# Peak temperature rise under a stationary Gaussian beam

## 1. Problem and conventions

An evaporation charge fills the half-space $z>0$. Its surface is $z=0$, and $r$ is the distance from the beam axis along the surface. The beam is switched on at $t=0$ and stays in place.

- $\theta(r,z,t)$: temperature rise above the uniform initial temperature.
- $k$: thermal conductivity. $C$: heat capacity per volume. $D=k/C$: thermal diffusivity.
- $P$: absorbed power.
- $a$: radius at which the absorbed flux has fallen to $1/e$ of its central value.

The absorbed flux is

$$q(r)=\frac{P}{\pi a^2}\,e^{-r^2/a^2},\qquad \int_0^\infty q(r)\,2\pi r\,dr=P .$$

With constant $k$ and $C$, and with no surface loss, the rise obeys

$$\partial_t\theta=D\left(\partial_r^2+\frac1r\partial_r+\partial_z^2\right)\theta,\qquad -k\,\partial_z\theta\big|_{z=0}=q(r),\qquad \theta\big|_{t=0}=0,$$

and $\theta$ is bounded at each finite time.

**Result.** The largest rise at time $t$ is at the beam centre on the surface:

$$\boxed{\theta_0(t)=\frac{P}{\pi^{3/2}ka}\arctan\sqrt{\frac{4Dt}{a^2}},\qquad \theta_0(\infty)=\frac{P}{2\sqrt{\pi}\,ka}}$$

Route A builds the field from heat pulses in real space. Route B solves for spatial waves with Hankel and Laplace transforms.

## 2. Route A: superposed heat pulses

**Step A1: one pulse.** Let the beam deposit heat on the surface during a short interval $d\tau$. At a time $\tau$ later, this heat has spread sideways and downwards. Try a product $g(r,\tau)\,h(z,\tau)\,d\tau$ for its contribution to the rise, with

$$g(r,\tau)=\frac{P}{\pi(a^2+4D\tau)}\exp\!\left(-\frac{r^2}{a^2+4D\tau}\right),\qquad h(z,\tau)=\frac{1}{C\sqrt{\pi D\tau}}\exp\!\left(-\frac{z^2}{4D\tau}\right).$$

The factor $g$ starts as $q(r)$. With $w=a^2+4D\tau$, differentiation gives

$$\partial_\tau g=4D\left(-\frac1w+\frac{r^2}{w^2}\right)g=D\left(\partial_r^2+\frac1r\partial_r\right)g .$$

The second factor obeys

$$\partial_\tau h=\left(-\frac{1}{2\tau}+\frac{z^2}{4D\tau^2}\right)h=D\,\partial_z^2h .$$

The product therefore satisfies the heat equation. It also conserves the deposited heat, because

$$\int_0^\infty g\,2\pi r\,dr=P,\qquad \int_0^\infty C\,h\,dz=1 .$$

**Step A2: add the pulses.** At time $t$ the pulses have ages from $0$ to $t$. Their sum is

$$\theta(r,z,t)=\int_0^t g(r,\tau)\,h(z,\tau)\,d\tau .$$

This vanishes at $t=0$. For $z>0$ the product $gh$ tends to zero as $\tau\to0$, so

$$D\nabla^2\theta=\int_0^t\partial_\tau(gh)\,d\tau=g(r,t)h(z,t)=\partial_t\theta .$$

The sum satisfies the heat equation inside the charge.

**Step A3: verify the surface flux.** Since $k=CD$,

$$-k\,\partial_z\theta=\int_0^t g(r,\tau)\,\frac{z}{\sqrt{4\pi D}\,\tau^{3/2}}\,e^{-z^2/(4D\tau)}\,d\tau .$$

Substitute $v=z/\sqrt{4D\tau}$:

$$-k\,\partial_z\theta=\frac{2}{\sqrt\pi}\int_{z/\sqrt{4Dt}}^{\infty} g\!\left(r,\frac{z^2}{4Dv^2}\right)e^{-v^2}\,dv .$$

The integrand is bounded by $P e^{-v^2}/(\pi a^2)$, which is integrable. The limit $z\to0$ may therefore be taken inside the integral. There $g\to q(r)$, and the remaining Gaussian integral is $\sqrt\pi/2$. Hence $-k\,\partial_z\theta\to q(r)$, as required.

**Step A4: uniqueness.** The difference of two bounded solutions has zero initial value and zero surface flux. Extended evenly to $z<0$, it is a bounded solution of the heat equation in all space with zero initial value. By the uniqueness theorem for bounded solutions it vanishes. The field of step A2 is therefore the required one.

**Step A5: locate the peak.** For each age $\tau$, $g$ is largest at $r=0$ and $h$ is largest at $z=0$. The sum is therefore largest at the beam centre on the surface. Its integrand is positive, so the central rise grows with time.

**Step A6: integrate over age.** At the centre,

$$\theta_0(t)=\frac{P}{\pi C}\int_0^t\frac{d\tau}{(a^2+4D\tau)\sqrt{\pi D\tau}} .$$

Set $u=\sqrt{4D\tau}$. Then $d\tau=u\,du/(2D)$ and $\sqrt{\pi D\tau}=\sqrt\pi\,u/2$. The factors of $u$ cancel:

$$\theta_0(t)=\frac{P}{\pi^{3/2}CD}\int_0^{\sqrt{4Dt}}\frac{du}{a^2+u^2}
=\frac{P}{\pi^{3/2}ka}\arctan\frac{\sqrt{4Dt}}{a} .$$

As $t\to\infty$ the arctangent tends to $\pi/2$, which gives the stated limit.

## 3. Route B: Hankel and Laplace transforms

**Step B1: transform the radius.** Define

$$\Theta(\lambda,z,t)=\int_0^\infty r\,J_0(\lambda r)\,\theta(r,z,t)\,dr,\qquad
\theta(r,z,t)=\int_0^\infty \lambda\,J_0(\lambda r)\,\Theta(\lambda,z,t)\,d\lambda .$$

Integrate the radial part of the Laplacian by parts twice. The boundary terms vanish at $r=0$, and they vanish at infinity for a field that decays fast enough. Bessel's equation reads

$$\partial_r\!\left[r\,\partial_rJ_0(\lambda r)\right]=-\lambda^2rJ_0(\lambda r),$$

so the radial operator becomes multiplication by $-\lambda^2$:

$$\partial_t\Theta=D\left(\partial_z^2-\lambda^2\right)\Theta .$$

**Step B2: transform the flux.** Use the series

$$J_0(\lambda r)=\sum_{n=0}^\infty\frac{(-1)^n}{(n!)^2}\left(\frac{\lambda r}{2}\right)^{2n},\qquad
\int_0^\infty r^{2n+1}e^{-r^2/a^2}\,dr=\frac{n!}{2}\,a^{2n+2}.$$

The sum of the absolute values of the integrated terms converges, so integration term by term is allowed:

$$Q(\lambda)=\int_0^\infty rJ_0(\lambda r)q(r)\,dr
=\frac{P}{2\pi}\sum_{n=0}^\infty\frac{1}{n!}\left(-\frac{\lambda^2a^2}{4}\right)^n
=\frac{P}{2\pi}e^{-\lambda^2a^2/4}.$$

**Step B3: transform the time.** Let $\bar\Theta=\int_0^\infty e^{-st}\Theta\,dt$ with $s>0$. The initial rise is zero, so

$$\partial_z^2\bar\Theta=\mu^2\bar\Theta,\qquad \mu=\sqrt{\lambda^2+s/D}.$$

The solution that stays bounded with depth is proportional to $e^{-\mu z}$. The constant flux has the Laplace transform $Q/s$, and the surface condition fixes the amplitude:

$$\bar\Theta(\lambda,z,s)=\frac{Q(\lambda)}{k\,s\,\mu}\,e^{-\mu z}.$$

**Step B4: return to time at the surface.** The function $f(t)=\operatorname{erf}(\lambda\sqrt{Dt})$ has

$$f(0)=0,\qquad f'(t)=\frac{\lambda\sqrt D}{\sqrt{\pi t}}\,e^{-\lambda^2Dt}.$$

From $\int_0^\infty t^{-1/2}e^{-\sigma t}dt=\sqrt{\pi/\sigma}$ with $\sigma=s+\lambda^2D$,

$$s\bar f=\frac{\lambda\sqrt D}{\sqrt{s+\lambda^2D}}=\frac{\lambda}{\mu},
\qquad\text{so}\qquad \frac{1}{s\mu}=\frac{\bar f}{\lambda}.$$

Continuous functions with equal Laplace transforms are equal. Therefore

$$\Theta(\lambda,0,t)=\frac{Q(\lambda)}{k\lambda}\operatorname{erf}(\lambda\sqrt{Dt}).$$

**Step B5: return to the beam centre.** Since $J_0(0)=1$,

$$\theta_0(t)=\frac{P}{2\pi k}\int_0^\infty e^{-\lambda^2a^2/4}\operatorname{erf}(\lambda\sqrt{Dt})\,d\lambda .$$

**Step B6: evaluate the integral.** For $p>0$ and $b\ge0$ define

$$I(b)=\int_0^\infty e^{-p\lambda^2}\operatorname{erf}(b\lambda)\,d\lambda .$$

The $b$-derivative of the integrand is bounded by $(2\lambda/\sqrt\pi)e^{-p\lambda^2}$. This bound is integrable, so

$$I'(b)=\frac{2}{\sqrt\pi}\int_0^\infty\lambda e^{-(p+b^2)\lambda^2}\,d\lambda=\frac{1}{\sqrt\pi\,(p+b^2)} .$$

With $I(0)=0$ this gives

$$I(b)=\frac{1}{\sqrt{\pi p}}\arctan\frac{b}{\sqrt p}.$$

Put $p=a^2/4$ and $b=\sqrt{Dt}$:

$$\theta_0(t)=\frac{P}{2\pi k}\,\frac{2}{\sqrt\pi\,a}\arctan\frac{2\sqrt{Dt}}{a}
=\frac{P}{\pi^{3/2}ka}\arctan\sqrt{\frac{4Dt}{a^2}} .$$

**Step B7: locate the peak.** The surface amplitudes $\Theta(\lambda,0,t)$ are positive and $|J_0|\le1$. Hence $|\theta(r,0,t)|\le\theta_0(t)$. With zero initial rise and decay at large distance, the maximum principle puts the largest rise of the interval from $0$ to $t$ on the surface. Because $\theta_0$ grows with time, that largest value is $\theta_0(t)$.

## 4. What each route assumes

**Both routes** use these premises:

- The charge is a half-space of uniform material at a uniform initial temperature.
- $k$ and $C$ do not depend on temperature.
- Heat moves by conduction, without melting or flow.
- The absorbed power enters at $z=0$.
- The surface loses no heat by radiation or evaporation.
- The beam has constant power and a fixed Gaussian profile after switch-on.

**Route A** takes a trial field and proves that it satisfies every condition. It needs boundedness for the uniqueness theorem. It needs no prior assumption that a solution exists, since it constructs one. The Gaussian profile enters through $g$, which stays Gaussian as it spreads.

**Route B** starts from the premise that a solution exists and has the required transforms. It needs decay in $r$ strong enough to remove the boundary terms of step B1, and boundedness in $z$ to discard the growing exponential. It also uses the Hankel inversion theorem and the uniqueness of Laplace transforms. The Gaussian profile enters through $Q(\lambda)$.

The routes share the boundary-value problem. Their intermediate integrals differ: route A integrates over the age of heat, and route B integrates over wavenumber.

## 5. Limits and a steady-state check

**Early times.** For $x>0$, $\arctan x<x$, because the derivative of $\arctan x$ is below 1. With central flux $q_0=P/(\pi a^2)$,

$$\theta_0(t)<\frac{2q_0}{k}\sqrt{\frac{Dt}{\pi}} .$$

The ratio of the two sides tends to 1 as $t\to0$. The right side contains the beam through its central flux alone.

**Approach to the limit.** Solving the boxed result for the time at which a fraction $f$ of the final rise is reached gives

$$t_f=\frac{a^2}{4D}\tan^2\frac{\pi f}{2},\qquad 0<f<1 .$$

**Steady state from point sources.** A steady surface point source of power $p_s$ sends its heat through hemispheres of area $2\pi r^2$. Hence $-k\,d\theta/dr=p_s/(2\pi r^2)$ and $\theta=p_s/(2\pi kr)$. Summing over the beam at its centre,

$$\theta_0(\infty)=\int_0^\infty\frac{q(r)\,2\pi r\,dr}{2\pi kr}
=\frac1k\int_0^\infty q(r)\,dr=\frac{P}{2\sqrt\pi\,ka}.$$

**Change of radius convention.** If the beam radius $w_b$ is defined by a flux proportional to $e^{-2r^2/w_b^2}$, then $a=w_b/\sqrt2$ and

$$\theta_0(\infty)=\frac{P}{\sqrt{2\pi}\,kw_b}.$$

## 6. Numbers for a model metal charge

Take an absorbed power of 1000 W and a radius $a$ of 2 mm. The model charge has an assumed conductivity of 400 W/(m K) and an assumed volumetric heat capacity of 3.5 J/(cm³ K). The results below belong to this model.

- Diffusivity: $D=k/C$ = 114 mm²/s.
- Central flux: $q_0$ = 79.6 W/mm².
- Final central rise: $\theta_0(\infty)$ = 353 K.
- Time scale: $a^2/(4D)$ = 8.75 ms.

After 50 ms the central rise is 264 K, a fraction 0.748 of the final value. A fraction 0.9 is reached after 349 ms.

The central rise $\theta_0(t)$ is plotted against the time since switch-on for the model charge, with $P$ = 1000 W, $a$ = 2 mm, $k$ = 400 W/(m K) and $C$ = 3.5 J/(cm³ K) held fixed. It first follows the early-time law $(2q_0/k)\sqrt{Dt/\pi}$, then bends below it and approaches the final rise $\theta_0(\infty)$. At the marked time $a^2/(4D)$ it has reached half of that final value.

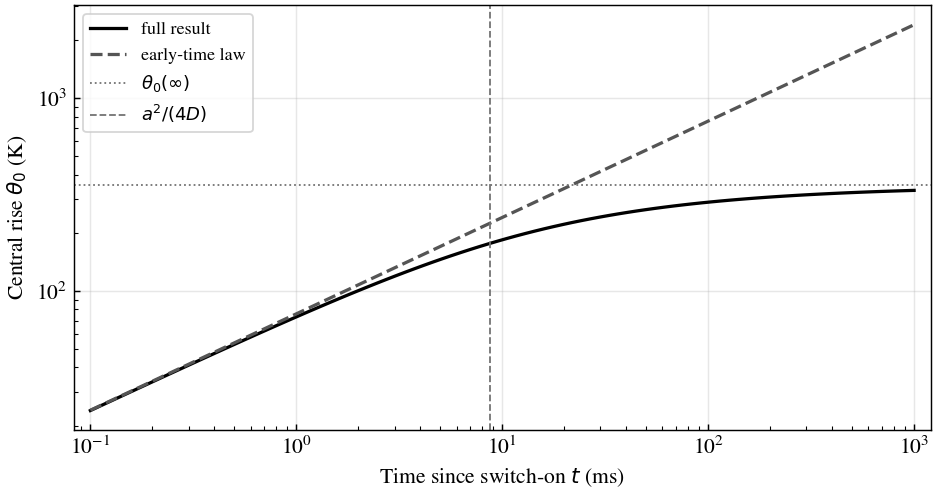

Simple fractions follow from $\arctan(1/\sqrt3)=\pi/6$, $\arctan1=\pi/4$ and $\arctan\sqrt3=\pi/3$:

| $4Dt/a^2$ | Fraction of final rise | Time (ms) | Central rise (K) |
|---|---|---|---|
| 1/3 | 1/3 | 2.92 | 118 |
| 1 | 1/2 | 8.75 | 176 |
| 3 | 2/3 | 26.2 | 235 |

**Depth reached by the heat.** In the field of step A2, every age satisfies $\tau\le t$, so $e^{-z^2/(4D\tau)}\le e^{-z^2/(4Dt)}$. On the axis this gives

$$\theta(0,z,t)\le\theta_0(t)\,e^{-z^2/(4Dt)} .$$

At a depth of 10 mm after 50 ms, the bound is 3.32 K. Direct integration over age gives 0.102 K at the same point, below the bound.

**Scaling.** At fixed $P$ and $k$, halving $a$ doubles the final central rise and divides the time scale $a^2/(4D)$ by four. At fixed central flux $q_0$, the final rise is $\sqrt\pi\,q_0a/(2k)$, so halving $a$ halves it.